# Variance of the grand mean and the design effect of clustered sites

## Problem

The thickness of a silicon nitride film is mapped by ellipsometry. From each of $a = 4$ lots, $b = 3$ wafers are drawn, and each wafer is measured at the same $n = 49$ sites. The study thus has $M = ab = 12$ wafers and $N = abn = 588$ readings. Let $Y_{ijk}$ be the reading at site $k$ of wafer $j$ in lot $i$. A bar denotes an average over the indexes replaced by dots, and $\bar Y$ is the grand mean of all readings.

The data are made up for this exercise. The wafer means $\bar Y_{ij\cdot}$ are:

| Lot | Wafer 1 (nm) | Wafer 2 (nm) | Wafer 3 (nm) |
|---|---|---|---|
| 1 | 100.9 | 101.5 | 100.6 |
| 2 | 99.1 | 99.8 | 98.7 |
| 3 | 100.6 | 99.7 | 100.3 |
| 4 | 99.5 | 100.2 | 100.3 |

Removing the wafer mean and the average map shape from each reading leaves the residual

$$r_{ijk} = Y_{ijk} - \bar Y_{ij\cdot} - \bar Y_{\cdot\cdot k} + \bar Y .$$

The sum of the squared residuals is $Q = 85\ \mathrm{nm}^2$.

Adopt the model

$$Y_{ijk} = \mu + p_k + L_i + W_{ij} + E_{ijk} \tag{1}$$

with the following premises.

- The constant $\mu$ is the process mean over the measured sites. The constants $p_k$ describe a spatial pattern common to all wafers and satisfy $\sum_k p_k = 0$.
- The lot effect $L_i$ shifts all readings of a lot together, and the wafer effect $W_{ij}$ shifts all readings of a wafer together. The site term $E_{ijk}$ contains the remaining local thickness variation and the measurement noise.
- All $L_i$, $W_{ij}$ and $E_{ijk}$ are mutually independent, with zero means and variances $\sigma_L^2$, $\sigma_W^2$ and $\sigma_E^2$. In particular, the site terms of neighbouring sites are independent, and lots and wafers are drawn from infinite populations.
- For statements about intervals and their probabilities, the random terms are also normally distributed.

**(a)** Derive the variance of $\bar Y$.

**(b)** Estimate the three variance components, the standard error of $\bar Y$, and a 95% confidence interval for $\mu$.

**(c)** Consider the wafers and sites of a single lot. By what factor does the variance of their mean exceed that of the same number of independent readings? Find the effective number of readings, and the coverage of a nominal 95% interval that ignores the clustering.

**(d)** Find the corresponding factor for the whole study.

**(e)** Compare the effects of using 9 sites per wafer, of doubling the wafers per lot, and of taking each of the $M$ wafers from a different lot. Assume that the $p_k$ also average to zero over the reduced set of sites. What is the smallest number of 49-site maps, in a balanced plan, that gives a standard error of at most 0.2 nm?

## Solution

### (a) Variance of the grand mean

In the sum of Eq. (1) over all readings, each lot effect occurs $bn$ times, each wafer effect $n$ times and each site term once. The pattern drops out because $\sum_k p_k = 0$. Division by $abn$ gives

$$\bar Y - \mu = \frac{1}{a}\sum_i L_i + \frac{1}{ab}\sum_{i,j} W_{ij} + \frac{1}{abn}\sum_{i,j,k} E_{ijk}.$$

Every term on the right has zero mean, so $\bar Y$ is an unbiased estimator of $\mu$. Variances of independent terms add, and the average of $m$ independent terms of variance $v$ has variance $mv/m^2 = v/m$. The three averages contain $a$, $ab$ and $abn$ terms, so

$$\boxed{\operatorname{Var}(\bar Y) = \frac{\sigma_L^2}{a} + \frac{\sigma_W^2}{ab} + \frac{\sigma_E^2}{abn}} \tag{2}$$

Each component is divided by the number of independent draws made at its own level. The derivation uses the balance of the plan, meaning the same $b$ in every lot and the same $n$ on every wafer, and the independence of the random terms. It does not use normality.

### (b) Variance components and confidence interval

Let $X_1,\dots,X_m$ be independent, with common mean $\xi$ and variance $v$. Taking the expectation of the identity

$$\sum_l (X_l-\bar X)^2 = \sum_l (X_l-\xi)^2 - m(\bar X-\xi)^2$$

gives

$$\mathbb E\sum_l (X_l-\bar X)^2 = mv - v = (m-1)v. \tag{3}$$

**Lot means.** The lot means $\bar Y_{i\cdot\cdot} = \mu + L_i + \bar W_{i\cdot} + \bar E_{i\cdot\cdot}$ are independent and identically distributed. By Eq. (3), their sample variance

$$S_{\mathrm{lot}}^2 = \frac{1}{a-1}\sum_i (\bar Y_{i\cdot\cdot}-\bar Y)^2$$

has the expectation

$$\mathbb E\,S_{\mathrm{lot}}^2 = \sigma_L^2 + \frac{\sigma_W^2}{b} + \frac{\sigma_E^2}{bn}. \tag{4}$$

**Wafer means.** In the difference $\bar Y_{ij\cdot}-\bar Y_{i\cdot\cdot}$ the lot effect cancels. What remains is the deviation of $W_{ij}+\bar E_{ij\cdot}$ from its average within the lot. Applying Eq. (3) to each lot and pooling the $a$ lots gives

$$S_{\mathrm{waf}}^2 = \frac{1}{a(b-1)}\sum_{i,j} (\bar Y_{ij\cdot}-\bar Y_{i\cdot\cdot})^2, \qquad \mathbb E\,S_{\mathrm{waf}}^2 = \sigma_W^2 + \frac{\sigma_E^2}{n}. \tag{5}$$

**Residuals.** The sample variance of the readings on one wafer has the expectation $\sigma_E^2 + \sum_k p_k^2/(n-1)$, so it overestimates $\sigma_E^2$ when a pattern is present. In $r_{ijk}$, by contrast, $\mu$, $p_k$, $L_i$ and $W_{ij}$ all cancel.

To find $\mathbb E\,Q$, define the centring matrix $C_m = I_m - J_m/m$, where $I_m$ is the identity and $J_m$ is the $m\times m$ matrix of ones. It is a symmetric projector of trace $m-1$. Collect the site terms, wafer by wafer, in a vector $\mathbf e$. The residuals are centred over both wafers and sites, so they form the vector $P\mathbf e$ with $P = C_M\otimes C_n$, which is again a symmetric projector. Then $Q = \mathbf e^{\mathsf T}P\,\mathbf e$, and since $\mathbf e$ has the covariance matrix $\sigma_E^2 I_N$, the expectation of $Q$ is $\sigma_E^2\operatorname{tr}P$. Hence

$$S_{\mathrm{res}}^2 = \frac{Q}{(M-1)(n-1)}, \qquad \mathbb E\,S_{\mathrm{res}}^2 = \sigma_E^2. \tag{6}$$

Solving Eqs. (4)–(6) from the lowest level upward gives unbiased estimators, marked by hats:

$$\hat\sigma_E^2 = S_{\mathrm{res}}^2, \qquad \hat\sigma_W^2 = S_{\mathrm{waf}}^2 - \frac{S_{\mathrm{res}}^2}{n}, \qquad \hat\sigma_L^2 = S_{\mathrm{lot}}^2 - \frac{S_{\mathrm{waf}}^2}{b}. \tag{7}$$

**Numbers.** The table of wafer means yields:

| Lot | Lot mean (nm) | Sum of squared deviations of the wafer means (nm²) |
|---|---|---|
| 1 | 101.00 | 0.42 |
| 2 | 99.20 | 0.62 |
| 3 | 100.20 | 0.42 |
| 4 | 100.00 | 0.38 |

The grand mean is $\bar Y = 100.10$ nm. The squared deviations of the lot means from it add up to 1.64 nm², and the last column adds up to 1.84 nm². Dividing each sum by its degrees of freedom gives

$$S_{\mathrm{lot}}^2 = 1.64\ \mathrm{nm}^2 / 3 = 0.5467\ \mathrm{nm}^2,$$

$$S_{\mathrm{waf}}^2 = 1.84\ \mathrm{nm}^2 / 8 = 0.2300\ \mathrm{nm}^2,$$

$$S_{\mathrm{res}}^2 = 85\ \mathrm{nm}^2 / 528 = 0.1610\ \mathrm{nm}^2.$$

Equation (7) then gives the components, and Eq. (2) their contributions to the variance of the grand mean:

| Level | Component (nm²) | Divisor | Contribution (nm²) | Share (%) |
|---|---|---|---|---|
| Lot | 0.4700 | 4 | 0.11750 | 86.0 |
| Wafer | 0.2267 | 12 | 0.01889 | 13.8 |
| Site | 0.1610 | 588 | 0.00027 | 0.2 |

The contributions add up to 0.1367 nm², so the standard error of $\bar Y$ is **0.370 nm**.

When Eq. (7) is inserted into Eq. (2), the terms in $S_{\mathrm{waf}}^2$ and $S_{\mathrm{res}}^2$ cancel and leave

$$\widehat{\operatorname{Var}}(\bar Y) = \frac{S_{\mathrm{lot}}^2}{a}.$$

Under the normality premise the lot means are $a$ independent normal variables with mean $\mu$ and a common variance. By Student's theorem, $(\bar Y-\mu)/(S_{\mathrm{lot}}/\sqrt a)$ then follows the $t$ distribution with $a-1 = 3$ degrees of freedom. The two-sided 95% critical value is $t = 3.182$, and the confidence interval for $\mu$ is

$$\bar Y \pm t\,\frac{S_{\mathrm{lot}}}{\sqrt a} = (100.10 \pm 1.18)\ \mathrm{nm}.$$

In parts (c) to (e), the numerical results are obtained by setting the variance components equal to these estimates.

### (c) Wafers and sites: the design effect

Hold lot $i$ fixed and estimate its own level $\mu+L_i$ by $\bar Y_{i\cdot\cdot}$. All variances and covariances in this part are conditional on $L_i$, so the random terms are the wafer effects and the site terms.

A single reading has the variance $\sigma^2 = \sigma_W^2+\sigma_E^2$. Two readings on different wafers are independent. Two readings on the same wafer share $W_{ij}$ and have the covariance $\sigma_W^2$. Their correlation coefficient is the *intraclass correlation*

$$\rho = \frac{\sigma_W^2}{\sigma_W^2+\sigma_E^2}. \tag{8}$$

The variance of a sum is the sum of all entries of the covariance matrix. Each of its $bn$ rows contains one diagonal entry $\sigma^2$ and $n-1$ entries $\rho\sigma^2$, the rest being zero. Therefore

$$\operatorname{Var}(\bar Y_{i\cdot\cdot}\mid L_i) = \frac{bn\,\sigma^2\,[1+(n-1)\rho]}{(bn)^2} = \frac{\sigma^2}{bn}\,[1+(n-1)\rho]. \tag{9}$$

Since $\sigma^2[1+(n-1)\rho] = n\sigma_W^2+\sigma_E^2$, this equals $\sigma_W^2/b+\sigma_E^2/(bn)$, which is Eq. (2) with $a=1$ and the lot term removed.

The prefactor $\sigma^2/(bn)$ is the variance of the mean of $bn$ independent readings of variance $\sigma^2$. The *design effect* $D$ is defined as the ratio of the actual variance to this independent-sample value:

$$\boxed{D = 1+(n-1)\rho} \tag{10}$$

The *effective number of readings* is the number of independent readings whose mean would have the variance in Eq. (9):

$$N_{\mathrm{eff}} = \frac{bn}{D} = \frac{b}{\rho+(1-\rho)/n}. \tag{11}$$

For $\rho=0$ it equals $bn$, and for $\rho=1$ it equals $b$. For $0<\rho<1$ it rises with $n$ toward the limit $b/\rho$.

With the components of part (b),

$$\rho = 0.2267\ \mathrm{nm}^2 / (0.3877\ \mathrm{nm}^2) = 0.585,$$

$$D = 1 + 48\times 0.585 = 29.1.$$

The 147 readings of one lot are thus equivalent to $N_{\mathrm{eff}} = 5.06$ independent readings. This is already 98.6% of the limit $b/\rho = 5.13$ for infinitely many sites. The standard error from Eq. (9) is 0.277 nm, whereas the independent-sample value is $\sigma/\sqrt{bn} = 0.0514$ nm. Their ratio is $\sqrt D = 5.39$.

Now take the variances as known. An interval that ignores the clustering has the half-width $z\sigma/\sqrt{bn}$, where $z = 1.96$ is the two-sided 95% critical value of the standard normal distribution. The actual error of the mean is normal with the standard deviation $\sigma\sqrt{D/(bn)}$, so this half-width spans $z/\sqrt D$ standard deviations. The probability that the interval contains $\mu+L_i$ is

$$P_{\mathrm{cover}} = \operatorname{erf}\!\left(\frac{z}{\sqrt{2D}}\right) = 0.284.$$

The nominal 95% interval therefore covers the lot level with a probability of **28%**. Multiplying its half-width by $\sqrt D$ restores the nominal coverage.

### (d) Design effect of the whole study

With the lot effects random again, a single reading has the variance $\sigma_T^2 = \sigma_L^2+\sigma_W^2+\sigma_E^2$. It shares both its lot effect and its wafer effect with $n-1$ other readings. It shares its lot effect, but not its wafer effect, with a further $(b-1)n$ readings. The two correlation coefficients are, respectively,

$$\rho_1 = \frac{\sigma_L^2+\sigma_W^2}{\sigma_T^2}, \qquad \rho_2 = \frac{\sigma_L^2}{\sigma_T^2}.$$

Summing the rows of the covariance matrix as in part (c) gives

$$\operatorname{Var}(\bar Y) = \frac{\sigma_T^2}{abn}\,D_T, \qquad D_T = 1+(n-1)\rho_1+(b-1)n\rho_2. \tag{12}$$

Collecting terms shows that $\sigma_T^2D_T = bn\,\sigma_L^2+n\,\sigma_W^2+\sigma_E^2$, so Eq. (12) agrees with Eq. (2). For $\sigma_L^2=0$, $D_T$ reduces to Eq. (10).

Here $\sigma_T^2 = 0.8577\ \mathrm{nm}^2$, $\rho_1 = 0.812$ and $\rho_2 = 0.548$, which give $D_T = 93.7$. For estimating the process mean, the 588 readings are equivalent to $N/D_T = 6.28$ independent ones. The independent-sample standard error $\sigma_T/\sqrt N$ would be 0.0382 nm, against the 0.370 nm found in part (b).

### (e) Choice of sampling plan

Because the pattern is assumed to average to zero over the reduced set of sites as well, every plan below estimates the same $\mu$, and Eq. (2) applies to each.

| Plan | $a$ | $b$ | $n$ | Readings | Standard error (nm) |
|---|---|---|---|---|---|
| Original | 4 | 3 | 49 | 588 | 0.370 |
| Fewer sites | 4 | 3 | 9 | 108 | 0.371 |
| Twice the wafers per lot | 4 | 6 | 49 | 1176 | 0.356 |
| One wafer per lot | 12 | 1 | 49 | 588 | 0.242 |
| One wafer per lot, fewer sites | 12 | 1 | 9 | 108 | 0.244 |

Cutting the map from 49 to 9 sites raises the standard error by 0.44%. Doubling the wafers per lot lowers it by 3.6%. Taking the original number of wafers from as many different lots lowers it by 35%. The last plan has fewer readings than the original and a smaller standard error.

For a fixed number of lots, Eq. (2) bounds the standard error from below by $\sigma_L/\sqrt a$. With 4 lots this bound is 0.343 nm, which exceeds the target $s = 0.2$ nm. No increase of $b$ or $n$ can therefore reach the target without more lots.

Substituting $a=M/b$ in Eq. (2) turns the requirement $\operatorname{Var}(\bar Y)\le s^2$ into

$$M \ge \frac{b\,\sigma_L^2+\sigma_W^2+\sigma_E^2/n}{s^2}. \tag{13}$$

The right side increases with $b$, so the number of maps is smallest for one wafer per lot. With $b=1$ and $n=49$,

$$M \ge 0.700\ \mathrm{nm}^2 / (0.2\ \mathrm{nm})^2 = 17.5.$$

The smallest plan thus has **18 maps, one from each of 18 lots**, and its standard error is 0.197 nm. If $b=3$ is kept, Eq. (13) requires $M\ge 41.0$, which in whole lots means 14 lots and 42 maps.

The standard error levels off toward 0.343 nm when further wafers come from the same 4 lots, but keeps falling as $1/\sqrt M$ when they come from new lots. The figure shows this by plotting the square root of Eq. (2) against the number of maps $M$, treated as continuous, with $n = 49$ and the components of part (b). The curve for one wafer per lot crosses the target at $M = 17.5$, and the curve for $b = 3$ only at $M = 41.0$.

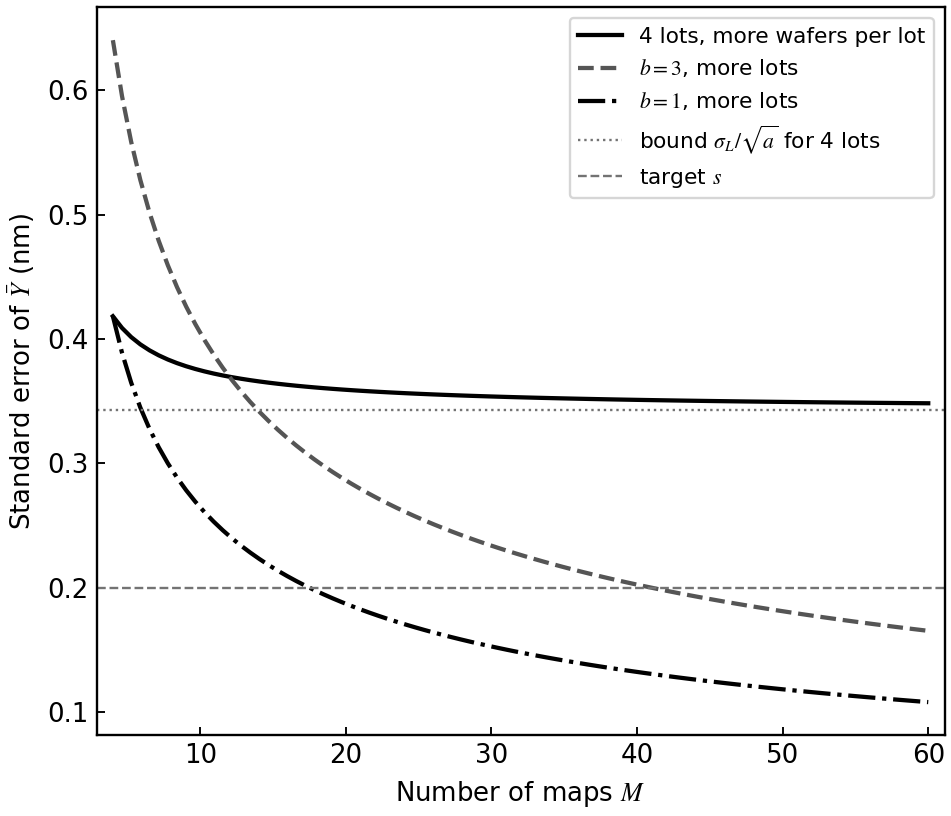

